Tube and hole sizes of a gas injector from one flow and two pressures

A silicon-germanium batch reactor receives germane in hydrogen through a tube that is closed at its far end and perforated along the wafer stack. Friction lowers the pressure along the tube, so the holes near the inlet deliver more gas than those near the closed end. The inlet flow and the two end pressures determine both the bore of the tube and the effective size of the holes.

Data

The perforated length is L = 1.00 m and carries N = 40 equal, evenly spaced holes. The gas is at T = 600 K and contains 1.0 mol % germane. Molecular masses of 2.016 amu for H₂ and 76.6 amu for GeH₄ give a mean molar mass M = 0.00276 kg/mol. The model gas has an assumed viscosity μ = 1.4 × 10⁻⁵ Pa s and an assumed heat-capacity ratio γ = 1.4. The chamber is held at 100 Pa.

The following readings are made up for the exercise. Their errors are independent standard uncertainties.

Inlet flow: F₀ = 6.70 × 10⁻⁴ mol/s, uncertainty 7 × 10⁻⁶ mol/s
Pressure at the start of the perforated length: p₀ = 3630 ± 20 Pa
Pressure at the closed end: p_L = 2500 ± 20 Pa

We seek the bore D and the effective hole diameter d, with their uncertainties.

Model

Let x run from the inlet, x = 0, to the closed end, x = L, and let F(x) be the molar flow along the tube. The gas is ideal, isothermal in the tube and of fixed composition. The flow is steady and laminar, with no slip at the wall, and inertia is omitted from the axial momentum balance. Poiseuille's law, multiplied by the molar density p/(RT) with R the gas constant, gives

F = −K p dp/dx,  K = πD⁴/(128 μRT).  (1)

Each hole is treated as an isentropic nozzle of throat area πd²/4, fed at the local p and T. It is choked when the ratio of chamber pressure to p is below [2/(γ+1)]^(γ/(γ−1)) = 0.528. That ratio is largest at the closed end, where it is 0.040, so every hole is choked. Spreading the holes into a continuous outflow gives

dF/dx = −g p,  g = (N/L)(πd²/4) Φ/√(MRT),  (2)

where Φ = √γ [2/(γ+1)]^((γ+1)/(2(γ−1))) = 0.685.

Dividing (2) by dp/dx from (1) gives F dF = gK p² dp. Since F = 0 at the closed end,

F² = (2gK/3)(p³ − p_L³).  (3)

Put y = p/p_L and r = p₀/p_L. By (2), r is also the ratio of the germane delivery per length at the two ends. Integrating dx = −K p dp/F over the tube, with F from (3), yields

√(gL²/(K p_L)) = √(3/2) I,  I(r) = ∫₁ʳ y dy/√(y³ − 1).  (4)

The substitution w = √(y³ − 1) removes the singularity at the lower limit:

I = (2/3) ∫ (1 + w²)^(−1/3) dw, from w = 0 to S,  S = √(r³ − 1).

Inversion

Equation (3) at the inlet fixes the product gK = 3F₀²/(2p_L³S²). Equation (4) fixes the quotient g/K = 3p_L I²/(2L²). Multiplying and dividing these gives the unique positive solution

g = 3F₀ I/(2 p_L L S),  K = F₀ L/(p_L² S I).  (5)

The readings give r = 1.452, S = 1.436 and I = 0.8268, so that

g = 2.32 × 10⁻⁷ mol/(s m Pa),  K = 9.03 × 10⁻¹¹ mol m/(s Pa²).

Neither result uses μ or γ. These enter when (1) and (2) are solved for the diameters of the model injector, D = 4.00 mm and d = 0.200 mm.

Propagation of errors

Take L, N, T and M as free of error, and define the logarithmic slopes

a = d ln I/d ln r = r²/(S I),  b = d ln S/d ln r = 3r³/(2S²).

With δ ln r = δ ln p₀ − δ ln p_L, the first-order variations of (5) are

δ ln g = δ ln F₀ − (b − a) δ ln p₀ − (1 − b + a) δ ln p_L,
δ ln K = δ ln F₀ − (a + b) δ ln p₀ + (a + b − 2) δ ln p_L.  (6)

Here b − a = 0.452 and a + b = 4.00. The relative uncertainties of F₀, p₀ and p_L are 1.0 %, 0.55 % and 0.80 %. Adding the terms of (6) in quadrature gives 1.2 % for g and 2.9 % for K. The flow meter supplies most of the variance of g, and the pressure gauges supply most of that of K.

At fixed γ, δ ln d = (δ ln g)/2, while δ ln D = (δ ln K + δ ln μ)/4. With μ and γ held at their assumed values,

D = 4.004 ± 0.029 mm,  d = 0.1999 ± 0.0012 mm.

For a nearly uniform injector put ε = r − 1. Expansion gives S = √(3ε)(1 + ε/2 + …) and I = 2√(ε/3)(1 + ε/6 + …). As ε → 0, therefore, b − a tends to 1/3, whereas a + b grows as 1/ε. The hole size remains well determined, but the bore is inferred from a vanishing pressure difference. A calibration error common to both gauges escapes this amplification: if both read high by a small fraction η, (6) gives δ ln g = −η and δ ln K = −2η.

The inlet pressure p₀ is varied in the plot, which shows the first-order relative uncertainties of D and d at fixed p_L = 2500 Pa, μ and γ, with independent errors of 20 Pa on each gauge and 1.0 % on the flow. The uncertainty of d stays near 0.6 % throughout. That of D is 0.73 % at the given readings and climbs steeply as p₀ approaches p_L.

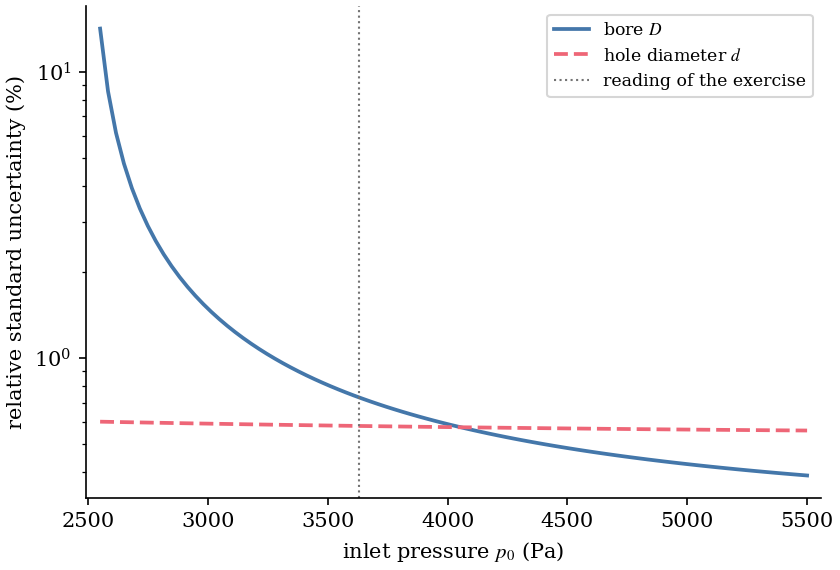

A prediction

Suppose the delivery ratio is to be lowered to r′ = 1.2 with the same injector, gas, temperature and chamber pressure. Let primes mark the new operating point. Since g and K are unchanged, (4) and (3) require

p_L′ = p_L (I/I′)²,  F₀′ = F₀ (p_L′/p_L)^(3/2) S′/S.

The closed-end pressure must rise to 6.03 kPa, which keeps the holes choked, and the flow to 0.00149 mol/s. The flow-meter error is common to g and K and cancels from the predicted pressure:

δ ln p_L′ = 2a δ ln p₀ + (1 − 2a) δ ln p_L.

The two gauge errors thus leave p_L′ with a relative uncertainty of 2.8 %.